## Centre derivatives when the basis does not move rigidly

The centre derivative of a Cartesian Gaussian and the translational sum rule for integrals share one assumption: a basis function depends on its centre $\mathbf A$ through the difference $\mathbf r-\mathbf A$ alone, so that moving the centre carries the function along unchanged. We drop this assumption by attaching a magnetic phase factor to each function, derive the resulting correction, and evaluate it for the overlap in H₂. Atomic units are used, $\mathrm i$ is the imaginary unit, and exponents and contraction coefficients are held fixed.

### Where the assumption enters

A Cartesian Gaussian $G_A$ is a product of three factors of the form $G_l=(x-A_x)^l\exp[-a(x-A_x)^2]$, with $a>0$ and $l=0,1,2,\dots$ Differentiation gives

$$\frac{\partial G_l}{\partial A_x}=2a\,G_{l+1}-l\,G_{l-1}=-\frac{\partial G_l}{\partial x},\tag{1}$$

where the term in $G_{l-1}$ is absent for $l=0$. The second equality expresses rigid translation. For a primitive or a contraction it reads

$$(\nabla_A+\nabla_r)\,G_A=0.\tag{2}$$

Let $I=\int f\,d\tau$ be an integral over electron coordinates $\mathbf r_s$ that involves $n$ centres $\mathbf R_K$, operator centres included. Assume that differentiation may be taken under the integral sign and that surface terms vanish. Each $\nabla_s f$ then integrates to zero, so

$$\sum_K\nabla_K I=\int\Big(\sum_K\nabla_K+\sum_s\nabla_s\Big)f\,d\tau .\tag{3}$$

The bracket generates a common shift of all electrons and centres. We take an operator that is unchanged by this shift, so the bracket acts on the basis functions one at a time. The assumption enters here: by (2) every such term is zero, and

$$\sum_K\nabla_K I=0.\tag{4}$$

These three relations leave $3n-3$ first derivatives to be computed.

For two unnormalised s primitives with exponents $a$ and $b$ on centres $\mathbf A$ and $\mathbf B$, put $p=a+b$, $\mu=ab/p$, $\mathbf R=\mathbf A-\mathbf B$ and $R=|\mathbf R|$. The Gaussian product theorem gives

$$S^0_{ab}=\Big(\frac{\pi}{p}\Big)^{3/2}e^{-\mu R^2},\qquad \frac{\partial S^0_{ab}}{\partial A_x}=-2\mu(A_x-B_x)\,S^0_{ab}=-\frac{\partial S^0_{ab}}{\partial B_x}.\tag{5}$$

### The sum rule for London functions

Consider a uniform static magnetic field of flux density $\mathbf F$, with vector potential $\tfrac12\mathbf F\times\mathbf r$ and the gauge origin at the origin of coordinates. The kinetic momentum of an electron is $\hat{\boldsymbol\Pi}=-\mathrm i\nabla_r+\tfrac12\mathbf F\times\mathbf r$. A London function is defined by

$$\omega_A=e^{-\mathrm i\mathbf k_A\cdot\mathbf r}\,G_A,\qquad \mathbf k_A=\tfrac12\mathbf F\times\mathbf A .\tag{6}$$

Its phase refers the vector potential to the function's own centre:

$$\hat{\boldsymbol\Pi}\,\omega_A=e^{-\mathrm i\mathbf k_A\cdot\mathbf r}\big[-\mathrm i\nabla_r+\tfrac12\mathbf F\times(\mathbf r-\mathbf A)\big]G_A .\tag{7}$$

The phase is not a function of $\mathbf r-\mathbf A$. Since $\mathbf k_A\cdot\mathbf r=-\tfrac12\mathbf A\cdot(\mathbf F\times\mathbf r)$, applying $\nabla_A$ to it brings down $\tfrac{\mathrm i}{2}\mathbf F\times\mathbf r$, whereas $\nabla_r$ brings down $-\tfrac{\mathrm i}{2}\mathbf F\times\mathbf A$. The Gaussian factor still obeys (2), which is therefore replaced by

$$(\nabla_A+\nabla_r)\,\omega_A=\tfrac{\mathrm i}{2}\,\mathbf F\times(\mathbf r-\mathbf A)\;\omega_A .\tag{8}$$

For a field along $z$, the $x$ component of the right side is $-\tfrac{\mathrm i}{2}F(y-A_y)\,\omega_A$. The new term thus raises the Cartesian power in the direction perpendicular to both the field and the displacement.

Now insert (8) into (3) for a multiplicative, shift-invariant operator, such as $1$, $1/|\mathbf r-\mathbf C|$ or $1/r_{12}$. Each ket function contributes the factor $\tfrac{\mathrm i}{2}\mathbf F\times(\mathbf r_s-\mathbf R_K)$, and each complex-conjugated bra function contributes a factor of the same form with the opposite sign. Every electron appears in one bra and one ket function, so the coordinates $\mathbf r_s$ cancel and a constant comes out of the integral:

$$\sum_K\nabla_K I=\mathrm i\,\mathbf Q\,I,\qquad \mathbf Q=\tfrac12\mathbf F\times\Big(\sum_{\text{bra}}\mathbf R_K-\sum_{\text{ket}}\mathbf R_K\Big).\tag{9}$$

Operator centres belong to the sum on the left but do not appear in $\mathbf Q$. Equation (9) also covers the kinetic energy: by (7), $\hat\Pi^2\omega_B$ is the phase of $\omega_B$ times a function of $\mathbf r-\mathbf B$, and so it obeys (8) with centre $\mathbf B$. No expansion in the field has been made. To first order, the correction to (4) is $\mathrm i\mathbf Q I^0$, where $I^0$ is the field-free integral.

Three consequences follow.

1. Equation (9) still supplies three linear relations. The value of $I$ and $3n-3$ of its first derivatives determine the other three.
2. A common shift $\mathbf t$ of the centres leaves $\mathbf Q$ unchanged, so (9) integrates to $I\to e^{\mathrm i\mathbf Q\cdot\mathbf t}I$. The overlap and core Hamiltonian matrices undergo the same diagonal unitary transformation, with elements $e^{\mathrm i\mathbf k_A\cdot\mathbf t}$, and their generalised eigenvalues do not change.
3. No smooth rephasing $\omega_A\to e^{\mathrm i\theta(\mathbf A)}\omega_A$ restores (4) for all geometries. For an overlap it adds $\nabla\theta(\mathbf B)-\nabla\theta(\mathbf A)$ to $\mathbf Q$, and cancellation would require $\nabla\theta(\mathbf A)=\mathbf k_A+\text{const}$. This is impossible for $\mathbf F\neq0$, because $\nabla_A\times\mathbf k_A=\mathbf F$ while a gradient has no curl.

### The corrected overlap derivative

For two s primitives, $\omega_A^*\omega_B$ is a Gaussian of exponent $p$, centred at $\mathbf P=(a\mathbf A+b\mathbf B)/p$, multiplied by $e^{\mathrm i\mathbf q\cdot\mathbf r}$ with $\mathbf q=\mathbf k_A-\mathbf k_B=\tfrac12\mathbf F\times\mathbf R$. Its integral is the Fourier transform of a Gaussian, $S^0_{ab}\exp(\mathrm i\mathbf q\cdot\mathbf P-q^2/4p)$.

Because $\mathbf P-\mathbf B$ is parallel to $\mathbf R$ and hence perpendicular to $\mathbf q$, we have $\mathbf q\cdot\mathbf P=\mathbf q\cdot\mathbf B=\tfrac12\mathbf F\cdot(\mathbf A\times\mathbf B)$. With $\mathbf R_\perp$ the part of $\mathbf R$ perpendicular to the field, $q^2=\tfrac14F^2R_\perp^2$, and

$$S_{ab}=S^0_{ab}\,\exp\!\Big[\tfrac{\mathrm i}{2}\,\mathbf F\cdot(\mathbf A\times\mathbf B)-\frac{F^2R_\perp^2}{16p}\Big].\tag{10}$$

Differentiation gives the generalisation of (5):

$$\begin{aligned}\nabla_AS_{ab}&=\Big[-2\mu\mathbf R-\mathrm i\,\mathbf k_B-\frac{F^2}{8p}\mathbf R_\perp\Big]S_{ab},\\ \nabla_BS_{ab}&=\Big[+2\mu\mathbf R+\mathrm i\,\mathbf k_A+\frac{F^2}{8p}\mathbf R_\perp\Big]S_{ab}.\end{aligned}\tag{11}$$

The two lines add to $\mathrm i\mathbf q\,S_{ab}$, in agreement with (9). The terms linear in the field contain no exponent, so they keep their form for contracted functions. Each of $\mathbf k_A$ and $\mathbf k_B$ depends on where the molecule lies relative to the gauge origin, but their difference does not.

### Size of the correction in H₂

Place the nuclei at $\mathbf A=(R/2,0,0)$ and $\mathbf B=(-R/2,0,0)$ with $R$ = 1.4 bohr, and take the field along $z$. Each nucleus carries the STO-3G 1s function

$$\chi=N\sum_{u=1}^3 d_u\Big(\frac{2a_u}{\pi}\Big)^{3/4}e^{-a_u\rho^2},\qquad a_u=\zeta^2\alpha_u ,$$

multiplied by its London phase. Here $\rho$ is the distance from the nucleus and $N$ normalises $\chi$. We assume the scale factor $\zeta$ = 1.24 and take the following $\alpha_u$ and $d_u$ as the definition of the basis; the results belong to this model.

| $u$ | $\alpha_u$ (bohr⁻²) | $d_u$ | $a_u$ (bohr⁻²) |
|---|---|---|---|
| 1 | 0.109818 | 0.444635 | 0.1689 |
| 2 | 0.405771 | 0.535328 | 0.6239 |
| 3 | 2.22766 | 0.154329 | 3.425 |

The contracted overlap is $S=\sum_{uv}w_{uv}S_{uv}$, with weights $w_{uv}=N^2d_ud_v(4a_ua_v/\pi^2)^{3/4}$ and with $p$ and $\mu$ evaluated for each pair. At zero field, (5) gives $S^0$ = 0.6593. The derivative along the bond,

$$D_0=\frac{\partial S^0}{\partial A_x}=-2R\sum_{uv}w_{uv}\,\mu\,S^0_{uv},$$

equals −0.3462 bohr⁻¹, and the transverse derivatives vanish.

In the field, the phase in (10) is zero at this geometry and $\mathbf k_A=-\mathbf k_B=\tfrac14FR\,\mathbf e_y$. The first correction is therefore imaginary and perpendicular to both the bond and the field:

$$\frac{\partial S}{\partial A_y}=\frac{\partial S}{\partial B_y}=\frac{\mathrm i}{4}FR\,S .\tag{12}$$

Using (4) to obtain $\partial S/\partial B_y$ from $\partial S/\partial A_y$ would give the wrong sign, with an error of magnitude $\tfrac12FRS$. To first order, the ratio of this error to the field-free bond derivative is

$$\eta=\frac{FR\,S^0}{2|D_0|},\tag{13}$$

which is 1.33 times the field in atomic units.

Along the bond the two centre derivatives remain opposite, and the correction begins at second order. Expanding (10) and (11) gives

$$\frac{\partial S}{\partial A_x}=D_0+F^2D_2+O(F^4),\qquad D_2=R\sum_{uv}w_{uv}\,S^0_{uv}\,\frac{\mu R^2-1}{8p}.\tag{14}$$

In atomic units $D_2$ = −0.126. It has the sign of $D_0$, so at this order the field steepens the slope. With the atomic unit of flux density, $\hbar/(ea_0^2)$ = 2.351 × 10⁵ T, the two corrections have the following sizes.

| Field (T) | $F$ (a.u.) | $\tfrac12FRS^0$ (bohr⁻¹) | $\eta$ | $F^2D_2/D_0$ |
|---|---|---|---|---|
| 1 | 4.25 × 10⁻⁶ | 1.96 × 10⁻⁶ | 5.67 × 10⁻⁶ | 6.59 × 10⁻¹² |
| 10 | 4.25 × 10⁻⁵ | 1.96 × 10⁻⁵ | 5.67 × 10⁻⁵ | 6.59 × 10⁻¹⁰ |
| 100 | 4.25 × 10⁻⁴ | 1.96 × 10⁻⁴ | 5.67 × 10⁻⁴ | 6.59 × 10⁻⁸ |

At the largest of these fields, replacing $S$ by $S^0$ in (13) changes $\eta$ by a fraction 3.3 × 10⁻⁸, as evaluated from (10). At each tabulated field the transverse violation of (4) exceeds the change in the bond derivative by more than a factor of a thousand. By (9), that violation is $\mathrm i\mathbf q\,S$ and is obtained from the overlap itself, with no further integral.

The size of each correction relative to $|D_0|$ is plotted from 100 T upwards at $R$ = 1.4 bohr and $\zeta$ = 1.24, with the full transverse error $\tfrac12FRS$ and the full change $|\partial S/\partial A_x-D_0|$ along the bond taken from (10) and (11). On the logarithmic axes they follow the leading terms $\eta$ and $F^2D_2/D_0$, straight lines of slope 1 and 2, and fall visibly below them only as the field approaches the atomic unit, 2.351 × 10⁵ T. The transverse error remains the larger of the two over the whole range shown.

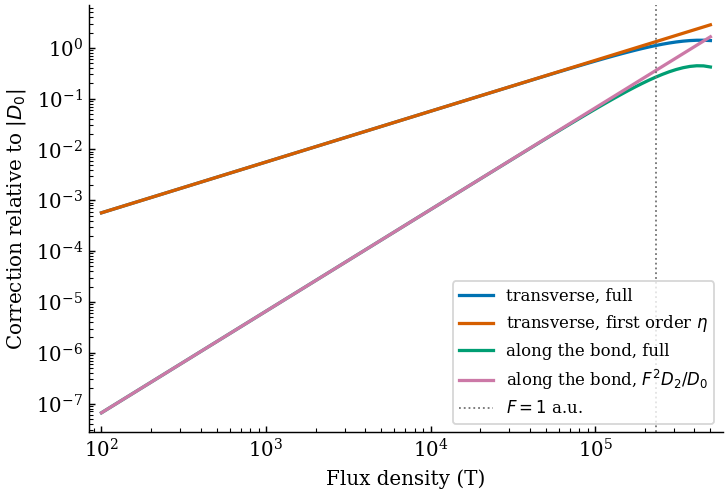

